# How much laser bandwidth a one-glass projection lens can accept

Dear colleague,

A lens made of one dispersive glass focuses each wavelength at its own distance. If the wafer is fixed in the focal plane of the centre wavelength, the spectrum must be narrow enough for every wavelength in it to stay within the focus budget. For a thin lens this gives

$$
|\lambda-\lambda_0|\le \Lambda=\frac{D\,(n_0-1)}{|n'|\,(1+m)\,[\,f(1+m)+D\,]},
$$

and, to first order in $D/[f(1+m)]$,

$$
\Lambda_1=\frac{D\,(n_0-1)}{f\,(1+m)^2\,|n'|}.
$$

The derivation below fixes each symbol, obtains both forms and shows how they differ.

## Premises and conventions

1. The lens is thin, its surfaces are spherical, and rays are traced in the paraxial approximation: sines and tangents of ray angles are replaced by the angles. The aperture stop is at the lens.
2. The lens has a single refractive index $n(\lambda)$. The medium on both sides has index 1 at all wavelengths used.
3. Within the laser spectrum the index is linear in wavelength, $n(\lambda)=n_0+n'\,(\lambda-\lambda_0)$, where $n'=dn/d\lambda$ at the centre wavelength $\lambda_0$. I take $n_0>1$ and $n'<0$, so the index falls towards longer wavelengths.
4. Mask, lens and wafer are fixed. The mask is at distance $u>0$ before the lens and the wafer at distance $v>0$ behind it. The wafer is in focus at $\lambda_0$.
5. The focal length at $\lambda_0$ is $f>0$. The image is real and inverted, and $m>0$ is the size of the magnification, image height divided by object height without its sign.
6. The focus budget $D>0$ is one-sided: a defocus $\Delta$ is accepted if $|\Delta|\le D$. The full accepted range is therefore $2D$.
7. The spectrum fills the interval $|\lambda-\lambda_0|\le B/2$ and vanishes outside it. Thus $B$ is a full width, and the largest excursion from the centre is $B/2$.

## Step 1: the power of the lens

Let a ray have height $y$ and angle $\theta$ to the axis, with the angle positive when the ray rises. It meets a surface of curvature $c$, positive when the centre of curvature lies on the outgoing side. The normal at height $y$, drawn towards that centre, has angle $-cy$. The angles of the ray to the normal are thus $\theta+cy$ before refraction and $\theta'+cy$ after it. Snell's law for small angles, from index $n_a$ to index $n_b$, reads

$$
n_a(\theta+cy)=n_b(\theta'+cy).
$$

At the first surface, $n_a=1$, $n_b=n$ and $c=c_1$. The angle $\theta_1$ inside the glass therefore obeys

$$
n\theta_1=\theta-(n-1)c_1y.
$$

The lens is thin, so the ray reaches the second surface at the same height. There $n_a=n$, $n_b=1$ and $c=c_2$, which gives

$$
\theta'=n\theta_1+(n-1)c_2y=\theta-(n-1)(c_1-c_2)\,y.
$$

With $K=c_1-c_2$, the lens changes the ray angle according to

$$
\theta'=\theta-\varphi y,\qquad \varphi=(n-1)K.
$$

The quantity $\varphi$ is the power. A ray that arrives parallel to the axis leaves with angle $-\varphi y$ and crosses the axis at distance $1/\varphi$. Hence $f=1/\varphi$ at $\lambda_0$, and $K=1/[f(n_0-1)]$.

The same result covers several thin lenses of this glass in contact. The height $y$ is common to all of them, so their angle changes add, and $K$ becomes the sum of the individual curvature differences. The power is still $(n-1)K$. Its relative change with wavelength is

$$
\frac{1}{\varphi}\frac{d\varphi}{d\lambda}=\frac{n'}{n_0-1}\quad\text{at }\lambda_0,
$$

which contains no curvature. Redistributing a fixed power among contacted elements of one material thus leaves its chromatic change as it was. This is where the single-material premise acts.

## Step 2: where each wavelength comes to focus

Take a mask point at height $h$. A ray from it that meets the lens at height $y$ has angle $\theta=(y-h)/u$. Behind the lens its angle is

$$
\theta'=\frac{y-h}{u}-\varphi y.
$$

At distance $z$ behind the lens its height is

$$
y+z\theta'=y\left[1-z\left(\varphi-\frac1u\right)\right]-\frac{zh}{u}.
$$

All rays from the mask point meet where the coefficient of $y$ vanishes. The image distance $v_\lambda$ for a given wavelength is therefore fixed by

$$
\frac1u+\frac1{v_\lambda}=\varphi(\lambda).
$$

At $\lambda_0$ this distance is $v$, and the image height is $-vh/u$. The magnification size is thus $m=v/u$. Putting $u=v/m$ into the image equation at $\lambda_0$ gives $(1+m)/v=1/f$, so

$$
v=f(1+m),\qquad u=\frac{f(1+m)}{m}.
$$

The ray through the lens centre has $y=0$. It reaches the wafer at height $-vh/u$ for every wavelength. In this model a wavelength change therefore leaves the centre of the ray bundle in place and changes its focus.

## Step 3: the defocus for a finite wavelength excursion

Write the relative change of power as

$$
\varepsilon=\frac{n(\lambda)-n_0}{n_0-1}=\frac{n'\,(\lambda-\lambda_0)}{n_0-1},
\qquad \varphi(\lambda)=\frac{1+\varepsilon}{f}.
$$

The mask does not move, so $1/u=m/[f(1+m)]$ stays fixed. The image equation becomes

$$
\frac1{v_\lambda}=\frac{1+\varepsilon}{f}-\frac{m}{f(1+m)}
=\frac{1+(1+m)\varepsilon}{f(1+m)}.
$$

Let $x=(1+m)\varepsilon$. Since $v=f(1+m)$, the image distance is $v_\lambda=v/(1+x)$. The defocus, counted positive away from the lens, is

$$
\Delta=v_\lambda-v=-\frac{v\,x}{1+x}
=-\frac{f(1+m)^2\varepsilon}{1+(1+m)\varepsilon}.
$$

No expansion in the wavelength excursion has been made so far. The image is real as long as $x>-1$.

The two factors $1+m$ in the numerator have a simple origin. Differentiating the image equation at fixed $u$ gives $dv_\lambda=-v^2\,d\varphi$ at $\lambda_0$. With $v=f(1+m)$ and $d\varphi=\varepsilon/f$, the image shift is $-f(1+m)^2\varepsilon$. The focal length itself changes by $-f\varepsilon$ to the same order. The image plane therefore moves $(1+m)^2$ times as far as the focal point.

## Step 4: from the focus budget to the wavelength limit

The spectrum is symmetric about $\lambda_0$, so both signs of $\varepsilon$ occur. Let $q=|x|$, with $q<1$.

For longer wavelengths $n'<0$ makes $x=-q$. The image moves away from the lens by

$$
\Delta_{\text{long}}=\frac{vq}{1-q}.
$$

For shorter wavelengths $x=+q$, and the image moves towards the lens by

$$
|\Delta_{\text{short}}|=\frac{vq}{1+q}.
$$

For equal wavelength excursions the first shift is larger, because its denominator is smaller. The long-wavelength edge therefore sets the limit. Since $1-q>0$, its condition can be rearranged without reversing the inequality:

$$
\frac{vq}{1-q}\le D
\quad\Longleftrightarrow\quad
q\,(v+D)\le D
\quad\Longleftrightarrow\quad
q\le\frac{D}{v+D}.
$$

The right-hand side is below 1, as the real-image condition requires. The shift $\Delta_{\text{long}}$ grows with $q$, so if the edge of the spectrum meets the budget, every wavelength inside it does too.

From the definitions of $q$ and $\varepsilon$,

$$
q=\frac{(1+m)\,|n'|\,|\lambda-\lambda_0|}{n_0-1}.
$$

Inserting this and $v=f(1+m)$ gives the limit

$$
|\lambda-\lambda_0|\le\Lambda=\frac{D(n_0-1)}{|n'|(1+m)[f(1+m)+D]}.
$$

This condition is necessary and sufficient for a symmetric spectrum under the stated premises. The allowed full bandwidth is $B=2\Lambda$.

If the laser centre drifts by $d$ while the wafer stays at the focus for $\lambda_0$, the largest excursion becomes $|d|+B/2$. A sufficient condition for either direction of drift is then

$$
B+2|d|\le 2\Lambda.
$$

Drift and spectral width thus draw on the same allowance, provided the linear index law also covers the drifted spectrum.

## Step 5: the first-order rule

Taking the factor $f(1+m)=v$ out of the bracket gives

$$
\Lambda=\frac{\Lambda_1}{1+D/v},\qquad
\Lambda_1=\frac{D(n_0-1)}{f(1+m)^2|n'|}.
$$

The first-order rule replaces $1+D/v$ by 1. It is slightly too generous: at the excursion $\Lambda_1$ one has $q=D/v$, and for $D<v$ the long-wavelength defocus is

$$
\frac{v\,(D/v)}{1-D/v}=\frac{D}{1-D/v}=D+\frac{D^2}{v-D}.
$$

The budget is exceeded by $D^2/(v-D)$. The ratio $D/v$ thus tells you whether the simpler rule serves your purpose.

The rule can also be written with the distance from mask to wafer, $L=u+v$. From Step 2,

$$
L=f(1+m)\left(\frac1m+1\right)=\frac{f(1+m)^2}{m},
$$

so that

$$
\Lambda_1=\frac{D(n_0-1)}{mL\,|n'|}.
$$

At fixed $D$, $L$ and glass, a smaller image-to-object ratio $m$ allows a larger excursion. At fixed $D$, $f$ and glass it does so as well, through the factor $(1+m)^{-2}$.

## Step 6: the numerical aperture enters through the budget

I define the numerical aperture on the wafer side, $\mathrm{NA}=\sin\theta_{\max}$, where the medium has index 1. The budget is written as

$$
D=\frac{k_2\lambda_0}{\mathrm{NA}^2},
$$

with $k_2$ a dimensionless number set by the tolerated loss of image quality. Its link to a wavefront error follows from geometry.

Consider a wave converging towards a point $P$, and a reference sphere of radius $r$ centred on $P$. Shift the observation point by $z>0$ along the axis, away from the lens. From a point of the sphere whose ray makes the angle $\theta$ with the axis, the distance to the shifted point is

$$
\sqrt{r^2+2rz\cos\theta+z^2}=r+z\cos\theta+O(z^2/r).
$$

On the axis the distance is $r+z$. To first order in $z/r$, the path difference between the axial and the marginal ray is therefore

$$
W=z\,(1-\cos\theta_{\max})=z\left(1-\sqrt{1-\mathrm{NA}^2}\right).
$$

For small $\mathrm{NA}$ the bracket tends to $\mathrm{NA}^2/2$. If a marginal path difference of $w$ wavelengths is tolerated, then $z\,\mathrm{NA}^2/2=w\lambda_0$ gives $z=2w\lambda_0/\mathrm{NA}^2$. Hence $k_2=2w$, and a quarter wavelength corresponds to $k_2=1/2$.

Putting the budget into $B=2\Lambda$ gives

$$
B=\frac{2k_2\lambda_0(n_0-1)}
{|n'|(1+m)\left[(1+m)f\,\mathrm{NA}^2+k_2\lambda_0\right]}.
$$

To first order in $D/v$, the second term in the bracket drops out:

$$
B_1=2\Lambda_1=\frac{2k_2\lambda_0(n_0-1)}{|n'|(1+m)^2f\,\mathrm{NA}^2}.
$$

At fixed $\lambda_0$, $k_2$, $m$ and glass, the allowed bandwidth therefore falls as $1/(f\,\mathrm{NA}^2)$ in this order. The factor $1/f$ comes from the image shift, which grows in proportion to the size of the lens system. The factor $1/\mathrm{NA}^2$ comes from the focus budget. Doubling $\mathrm{NA}$ at fixed $f$ divides $B_1$ by 4; doubling both divides it by 8.

## Numerical illustration: a silica-type lens and a KrF laser

Take a line-narrowed KrF laser and a thin model lens standing in for one of fused silica. The index and its slope are assumed parameters, so the resulting bandwidth belongs to this model glass.

| Quantity | Value | Status |
|---|---:|---|
| centre wavelength $\lambda_0$ | 248 nm | given |
| focal length $f$ | 100 mm | given |
| magnification size $m$ | 0.25 | given |
| numerical aperture $\mathrm{NA}$ | 0.5 | given |
| budget coefficient $k_2$ | 0.5 | given |
| index $n_0$ | 1.5 | assumed |
| index slope $n'$ | −0.0006 nm$^{-1}$ | assumed |

The wafer is 125 mm behind the lens, and the distance from mask to wafer is 625 mm. The one-sided focus budget is

$D=k_2\lambda_0/\mathrm{NA}^2=$ 496 nm.

At this defocus the marginal path difference, from the formula with the square root, is 0.268 wavelengths. The small-$\mathrm{NA}$ form gives 0.250 wavelengths.

The largest permitted excursion from the centre wavelength is

$\Lambda=$ 2.65 pm,

and the allowed full bandwidth is

$B=2\Lambda=$ 5.29 pm.

Here $D/v=$ 3.97 × 10⁻⁶. Using $\Lambda_1$ in place of $\Lambda$ would exceed the focus budget by $D^2/(v-D)=$ 1.97 pm of defocus, so for this lens the first-order rule gives the same bandwidth to within one part in ten thousand. With the wafer at the focus for $\lambda_0$, the model lens thus needs the whole laser spectrum to fit within 5.29 pm, including twice the size of any drift of its centre.

The numerical aperture $\mathrm{NA}$ is varied in the plot of the allowed full bandwidth $B$ for three focal lengths, with $\lambda_0=$ 248 nm, $m=$ 0.25, $k_2=$ 0.5 and the model glass of the table held fixed. On the logarithmic axes the curves are practically straight and parallel: doubling $\mathrm{NA}$ cuts the bandwidth to about a quarter, and doubling $f$ cuts it to about half.

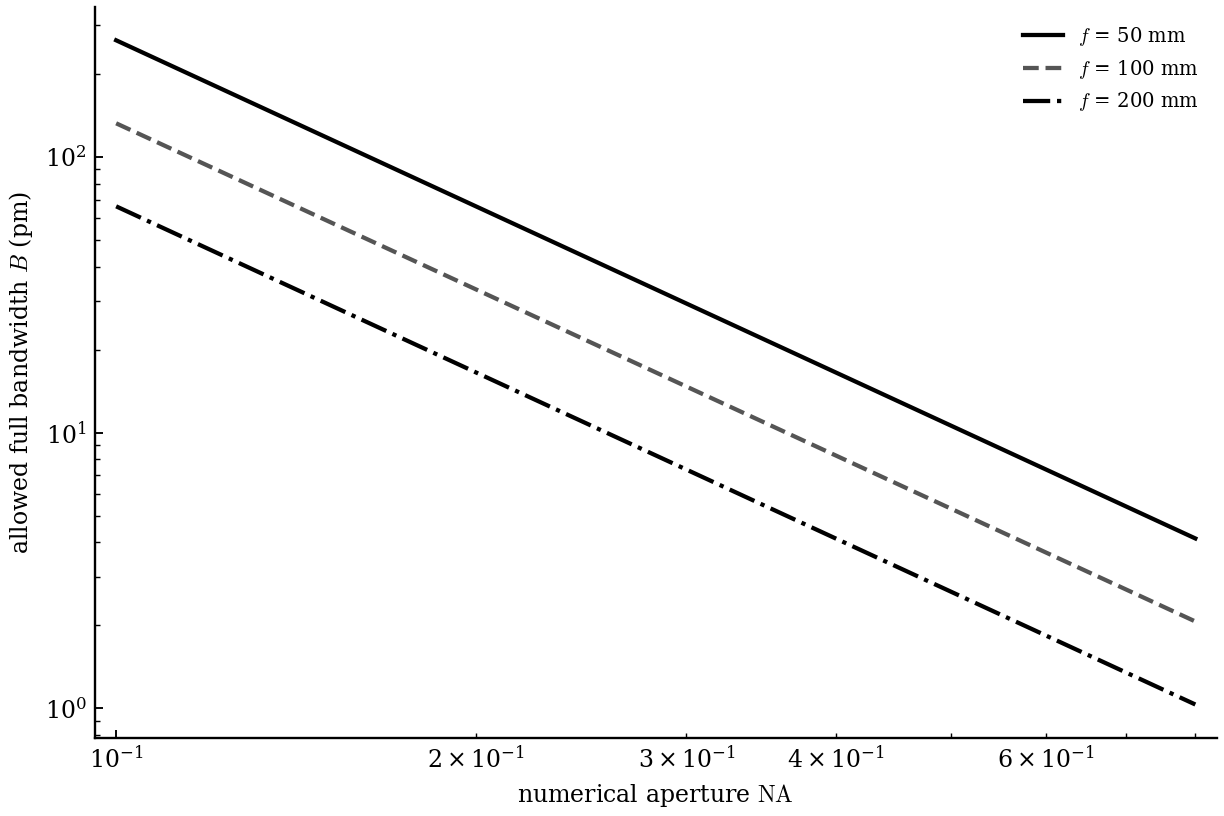

